Residual casting solvent in a resist film on an impermeable substrate

A film of thickness h holds, at time t = 0, a uniformly distributed amount M₀ of solvent per unit area. The solvent diffuses with a constant coefficient D, cannot enter the substrate, and has zero concentration at the free surface. The amount left at time t is given by

M(t)/M₀ = Σₙ 8/[(2n+1)²π²] · exp[−(2n+1)²π²Dt/(4h²)],   (1)

and for Dt/h² → 0 the fraction lost approaches

1 − M(t)/M₀ ≈ 2[Dt/(πh²)]^(1/2).   (2)

Every sum over n runs through n = 0, 1, 2, … .

Note 1. At "a film": the premises

The coordinate z is normal to the film, with the substrate at z = 0 and the free surface at z = h. The concentration c(z,t) is the number of solvent molecules per unit volume of film. The flux J(z,t) is the number crossing unit area per unit time, counted positive toward the free surface. The clock starts at the beginning of the bake.

P1. The film is laterally uniform, the resist matrix is at rest, and h does not change as solvent leaves.

P2. Solvent is neither produced, consumed nor trapped. It moves by Fick's law, J = −D ∂c/∂z, with D > 0 independent of position, time and concentration.

P3. The substrate is impermeable: J(0,t) = 0.

P4. The free surface is kept empty of solvent: c(h,t) = 0 for t > 0.

P5. The initial concentration has the same value c₀ throughout the film.

The residual amount is M(t) = ∫₀ʰ c dz, so that M₀ = c₀h. Premises P1 to P5 are the range of validity of (1). Equation (2) needs short times in addition, and Note 12 bounds its error.

Note 2. At "diffuses": from the balance to the equation

Take a slice between two fixed planes z₁ and z₂. By P1 no net amount leaves it sideways, and by P2 it contains no source. Its content therefore changes by the difference of the fluxes through its faces:

d/dt ∫ c dz = J(z₁,t) − J(z₂,t) = −∫ (∂J/∂z) dz,

with both integrals taken from z₁ to z₂. Since this holds for every slice, ∂c/∂t = −∂J/∂z. Inserting Fick's law, and taking the constant D outside the derivative, gives

∂c/∂t = D ∂²c/∂z².

By P3 the slope ∂c/∂z vanishes at the substrate. Impermeability thus fixes the gradient there and leaves the concentration free. With the whole film as the slice, the balance reads dM/dt = −J(h,t).

Note 3. At the combination Dt/h²

Define x = z/h, τ = Dt/h² and u = c/c₀. Then ∂/∂t = (D/h²) ∂/∂τ and ∂²/∂z² = (1/h²) ∂²/∂x², and the factor D/h² cancels. The problem becomes

∂u/∂τ = ∂²u/∂x² for 0 < x < 1,
∂u/∂x = 0 at x = 0,  u = 0 at x = 1,  u = 1 at τ = 0.   (3)

No parameter remains. The remaining fraction

m(τ) = M/M₀ = ∫₀¹ u dx

is therefore one and the same function of τ for all films that obey the premises. The time needed to reach a chosen fraction is proportional to h²/D and independent of c₀: doubling the thickness multiplies it by four.

Note 4. At the corner x = 1, τ = 0: what counts as a solution

At this corner P4 asks for u = 0 and P5 for u = 1. We therefore call u a solution if it is smooth on 0 ≤ x ≤ 1 for τ > 0, obeys the equation and both boundary conditions there, and reaches its initial value in the mean square: ∫₀¹ (u − 1)² dx → 0 as τ → 0. By the Cauchy–Schwarz inequality this implies m → 1.

There is at most one such solution. Let v be the difference of two of them, and let Q = ∫₀¹ v² dx. Integration by parts gives

dQ/dτ = 2[v ∂v/∂x]₀¹ − 2∫₀¹ (∂v/∂x)² dx.   (4)

The bracket vanishes, because the slope is zero at x = 0 and v is zero at x = 1. Hence Q cannot increase. It starts from zero and cannot be negative, so it stays zero and v = 0. Two different constructions that both solve (3) must consequently be the same function, a fact used in Note 10.

Note 5. At the odd numbers 2n+1 and the 4 in 4h²

Try a product u = X(x)T(τ). Substitution gives T′/T = X″/X. The left side does not depend on x and the right side does not depend on τ, so both equal a constant, written −λ. Multiply X″ = −λX by X and integrate by parts, using X′(0) = 0 and X(1) = 0:

λ ∫₀¹ X² dx = ∫₀¹ (X′)² dx.

The right side is positive, since a constant X that vanishes at x = 1 would vanish everywhere. Thus λ = k² with k > 0, and X = A cos kx + A′ sin kx. The substrate condition removes the sine. The surface condition then requires cos k = 0, so

kₙ = (2n+1)π/2,  Xₙ = cos kₙx,  Tₙ = exp(−kₙ²τ).   (5)

Squaring kₙ produces the exponent of (1), including its 4. The slowest mode fits a quarter wavelength into the film, with its crest at the substrate and its node at the surface. Because every cosine is even in x, the same modes describe a film of thickness 2h that dries through both faces, whose midplane carries no flux by symmetry. The 4h² is the square of that doubled thickness.

Note 6. At the expansion: why these cosines suffice

Take any square-integrable function g on 0 < x < 1. Continue it evenly about x = 0 and oddly about x = 1, so that g(−x) = g(x) and g(2 − x) = −g(x). Together these rules give g(x + 2) = −g(x), so the continued function has period 4. By Fourier's theorem it has an expansion, convergent in the mean square, in sines and cosines of pπx/2 with integer p. Evenness removes the sines, and the sign change under a shift by 2 removes the cosines with even p. What remains is the set cos kₙx, which is therefore complete.

For two mode numbers n and p,

2 cos kₙx cos kₚx = cos[(n − p)πx] + cos[(n + p + 1)πx].

The second term integrates to zero over the film. The first integrates to zero for n ≠ p and to 1 for n = p. The modes are thus orthogonal, and ∫₀¹ cos² kₙx dx = 1/2.

Now write the initial value as 1 = Σₙ aₙ cos kₙx, multiply by one of the cosines and integrate. Since sin kₙ = (−1)ⁿ,

∫₀¹ cos kₙx dx = (−1)ⁿ/kₙ,  aₙ = 2(−1)ⁿ/kₙ.   (6)

Attaching to each mode its time factor gives the profile

u(x,τ) = (4/π) Σₙ [(−1)ⁿ/(2n+1)] cos(kₙx) exp(−kₙ²τ).   (7)

For τ above any positive value, the factors exp(−kₙ²τ) make this series and all its derivatives converge uniformly. It may therefore be differentiated term by term, and it obeys the equation and both boundary conditions.

Note 7. At the weights 8/[(2n+1)²π²]

Uniform convergence also permits integrating (7) over the film term by term. The integral in (6) then enters a second time: it first measured how much of the mode the initial profile contains, and it now measures how much solvent the mode holds. The two signs (−1)ⁿ cancel, and

m(τ) = Σₙ wₙ exp(−kₙ²τ),  wₙ = 2/kₙ² = 8/[(2n+1)²π²].   (8)

With τ = Dt/h², this is (1).

The initial condition remains to be checked. Parseval's theorem, applied to the constant function 1, gives 1 = Σₙ aₙ²/2 = Σₙ wₙ, so the weights add up to 1. Applied to u − 1, it gives

∫₀¹ (u − 1)² dx = Σₙ wₙ [1 − exp(−kₙ²τ)]².

Each term tends to zero with τ and is bounded by wₙ, so the sum tends to zero. Hence (7) is the solution in the sense of Note 4. All weights are positive, so m falls steadily from 1 toward 0 and passes each intermediate value once.

Note 8. At late times: one exponential

Factor the first term out of (8):

m = (8/π²) exp(−π²τ/4) · (1 + ε).

Here ε is the sum of (wₙ/w₀) exp[−(kₙ² − k₀²)τ] over n ≥ 1. In each of these terms kₙ² − k₀² ≥ k₁² − k₀² = 2π², and the weights involved add up to 1 − w₀. Therefore

0 < ε < (π²/8 − 1) exp(−2π²τ).   (9)

The late decay is thus a single exponential with time constant

t* = 4h²/(π²D).

On a plot of ln m against t, the asymptote extrapolates back to m = 8/π² = 0.811, below the true starting value 1. Solving the first term for a target fraction r < 8/π² gives the bake time

t(r) ≈ t* ln[8/(π²r)].   (10)

The full series needs the additional time t* ln(1 + ε), with ε taken at the moment the target is reached. In the same limit the profile (7) becomes (4/π) cos(πx/2) exp(−π²τ/4). The remaining solvent is most concentrated at the substrate, where its concentration tends to (4/π)/(8/π²) = π/2 times the film average.

Note 9. At early times: why a Taylor expansion fails

Differentiating (8), and using wₙkₙ² = 2, gives

dm/dτ = −2 Σₙ exp(−kₙ²τ).

The slope ∂u/∂x of (7) at x = 1 is the same series, which confirms the balance dM/dt = −J(h,t) of Note 2. As τ → 0, every term of the sum tends to 1, so the rate of loss grows without bound. The function m therefore has no Taylor series at τ = 0, and expanding each exponential to first order produces a divergent sum. To obtain (2) we construct the solution a second time, from functions suited to short times.

Note 10. At the square root: reflections of a surface step

Let erfc s = (2/√π) ∫ exp(−y²) dy, integrated from s to ∞, and define

G(y) = erfc[y/(2√τ)].

Direct differentiation gives

∂G/∂τ = ∂²G/∂y² = y exp[−y²/(4τ)]/(2√π τ^(3/2)).

So G solves the diffusion equation. It has G(0) = 1, and it tends to zero with τ for every y > 0.

The trial profile 1 − G(1 − x) meets the surface and initial conditions but has a slope at the substrate. Subtracting the mirror term G(1 + x) cancels that slope but leaves the value −G(2) at the surface. Adding the pair G(3 − x) + G(3 + x) cancels this value and leaves G(4). Continuing in this way gives

u = 1 − Σⱼ (−1)ʲ [G(2j+1−x) + G(2j+1+x)],  j = 0, 1, 2, … .   (11)

The Gaussian decay of the terms with j permits termwise differentiation, so (11) obeys the equation. Each bracket is even in x, so the slope vanishes at x = 0. At x = 1 the bracket is G(2j) + G(2j+2), and the alternating sum telescopes to G(0) = 1, giving u = 0.

Finally, the brackets are positive and decrease with j, so 1 − u lies between zero and the first bracket. That bracket is at most 2 and tends to zero with τ for every x < 1, which gives the initial value in the mean square. By Note 4, (11) and (7) are the same function.

Note 11. At the factor 2/√π

Define ierfc s as the integral of erfc from s to ∞. Integration by parts gives

ierfc s = exp(−s²)/√π − s erfc s,  ierfc 0 = 1/√π.

The fraction lost is f = 1 − m = ∫₀¹ (1 − u) dx. In bracket j of (11), the argument of the first G covers the interval from 2j to 2j+1 as x crosses the film, and that of the second covers 2j+1 to 2j+2. The bracket therefore integrates to the integral of G(y) from 2j to 2j+2. With s = y/(2√τ), this is

2√τ [ierfc(j/√τ) − ierfc((j+1)/√τ)].

In the alternating sum, ierfc 0 appears once. Every other ierfc(j/√τ) appears twice, from neighbouring brackets, both times with the sign (−1)ʲ. Collecting terms,

f = 2√(τ/π) · (1 − δ),
δ = 2√π [ierfc(1/√τ) − ierfc(2/√τ) + ierfc(3/√τ) − …].   (12)

Dropping δ gives (2). Multiplying (2) by M₀ = c₀h shows that the early amount lost per unit area is 2c₀√(Dt/π), which does not contain h. The whole effect of the substrate on the loss is contained in δ.

Note 12. At the sign ≈: how early is early

The function ierfc is positive and decreasing, so the alternating series in (12) lies between zero and its first term. To bound that term, insert the definition of erfc into that of ierfc, exchange the order of integration and shift the variable:

ierfc s = (2/√π) exp(−s²) ∫ y exp(−2sy − y²) dy,

with y running from 0 to ∞. Replacing exp(−y²) by 1 enlarges the integral to 1/(4s²). Hence ierfc s < exp(−s²)/(2√π s²), and with s = 1/√τ,

0 < δ < τ exp(−1/τ).   (13)

Equation (2) thus overestimates the loss, by a relative amount that vanishes faster than any power of τ.

The bound (13) rises with τ, while the bound (9) falls. Taking τ = 1/5 as the dividing point, δ is below 0.135 % at all earlier times and ε is below 0.451 % at all later times, so the two short forms together cover the whole drying curve. Half of the solvent is gone at τ = 0.1967, found as the root of the full series. The square-root law gives π/16 = 0.1963 for this point, and the first mode gives (4/π²) ln(16/π²) = 0.1958.

Note 13. At "zero concentration at the free surface"

To see what P4 demands, replace it for this note by a finite rate of removal, J(h,t) = κ c(h,t), where κ > 0 is a constant transfer coefficient with the dimension of a velocity. In scaled form, ∂u/∂x = −Bu at x = 1, with B = κh/D.

The film still dries. Apply (4) to u itself, with Q = ∫₀¹ u² dx; the boundary term is now −2Bu(1,τ)². Writing u as its surface value minus the integral of its slope, the Cauchy–Schwarz inequality gives u² ≤ 2u(1,τ)² + 2∫₀¹ (∂u/∂x)² dx. Hence dQ/dτ ≤ −min(1,B) Q, and Q decays at least exponentially.

The fraction of molecules leaving during dτ is −(dm/dτ) dτ. After integration by parts, their mean scaled time of departure is ∫ m dτ, taken from 0 to ∞. Let U(x) = ∫ u dτ over the same range. Integrating the diffusion equation over all time gives U″ = −1, with U′(0) = 0 and U′(1) = −BU(1). Thus U′ = −x and U = (1 − x²)/2 + 1/B. Its integral over the film is 1/3 + 1/B, so the mean residence time is

⟨t⟩ = h²/(3D) + h/κ.   (14)

Under P4 the condition is U(1) = 0 instead, and the second term is absent. The series (8) gives the same value, Σₙ wₙ/kₙ² = 1/3. A finite κ therefore lengthens the mean residence time by the fraction 3D/(κh). For this time, P4 is the limit κh/D ≫ 3, a condition that becomes harder to meet as the film is made thinner at fixed κ and D.

Note 14. Numerical illustration: cyclohexanone in a 30 nm molecular-glass film

Take a molecular-glass resist film with h = 30 nm, cast from cyclohexanone (C₆H₁₀O, molecular mass 98.15 amu), and model it by P1 to P5. Assume D = 10 nm²/s at the bake temperature, and assume c₀ = 3 × 10²⁰ cm⁻³. Both are round model parameters, and the figures below are results of the model, not properties of the material.

The initial load is M₀ = 9 molecules per nm², or 1.47 × 10⁻⁷ g/cm². The time scale is h²/D = 90 s, the late time constant is t* = 36.5 s, and the mean residence time is 30 s.

The table gives the remaining fraction M/M₀ in three ways. The series is summed through n = 20. Because the weights add up to 1, the omitted terms total less than exp(−k₂₁²τ), which is 9.7 × 10⁻²³ in the first row and smaller in the others.

t (s)    τ    series (1)    from (2)    first mode
1    0.0111    0.8811    0.8811    0.7886
5    0.0556    0.7340    0.7340    0.7067
18    0.2000    0.4959    0.4954    0.4949
30    0.3333    0.3562    0.3485    0.3561
60    0.6667    0.1565    0.0787    0.1565

The third row is the dividing point τ = 1/5 of Note 12. The square-root law is the closer of the two short forms in the rows above it, and the first mode is the closer in the rows below it.

Near τ = 1/5, or t = 18 s, the series and its two short forms almost coincide, as the plot of M/M₀ against bake time shows for h = 30 nm and D = 10 nm²/s. At earlier times the square-root law follows the series, while the first mode lies too low and starts from 8/π² = 0.811 instead of 1. At later times the first mode follows the series, and the square-root law drops below it because it overestimates the loss.

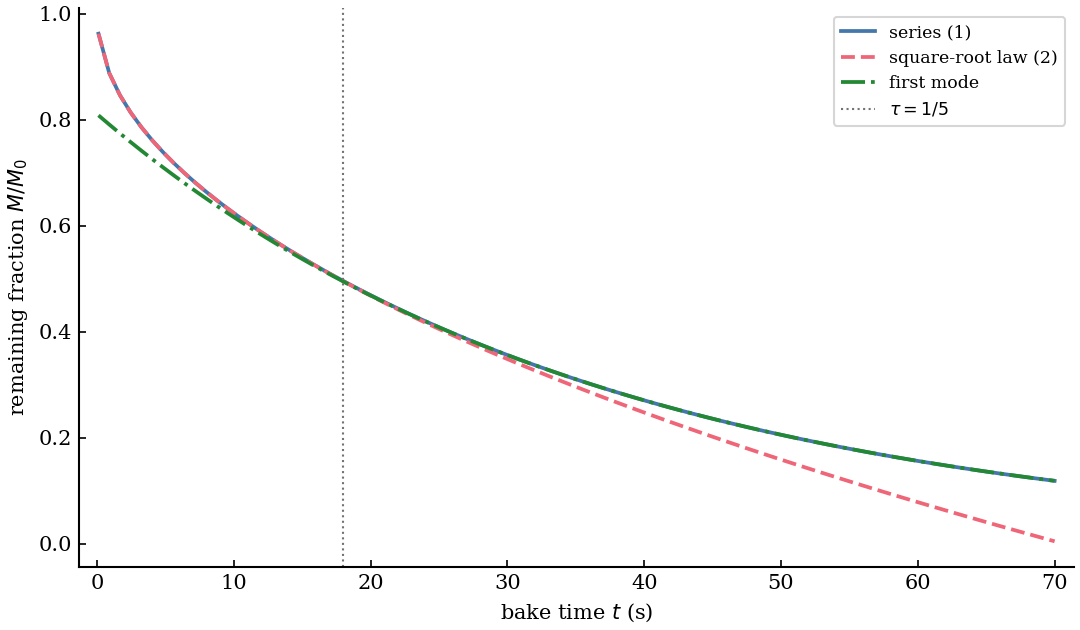

Half of the cyclohexanone has left after 17.7 s. A bake of 60 s leaves 15.6 % of the initial load, or 1.41 molecules per nm². The average concentration is then 4.69 × 10¹⁹ cm⁻³, while (7) gives 7.37 × 10¹⁹ cm⁻³ at the substrate. By (14), surface transfer adds less than a fraction 0.01 to the mean residence time if κ exceeds 100 nm/s. With the surface kept empty, as P4 requires, (10) gives a bake time of 160 s to bring the residual cyclohexanone down to a fraction 0.01 of its initial amount.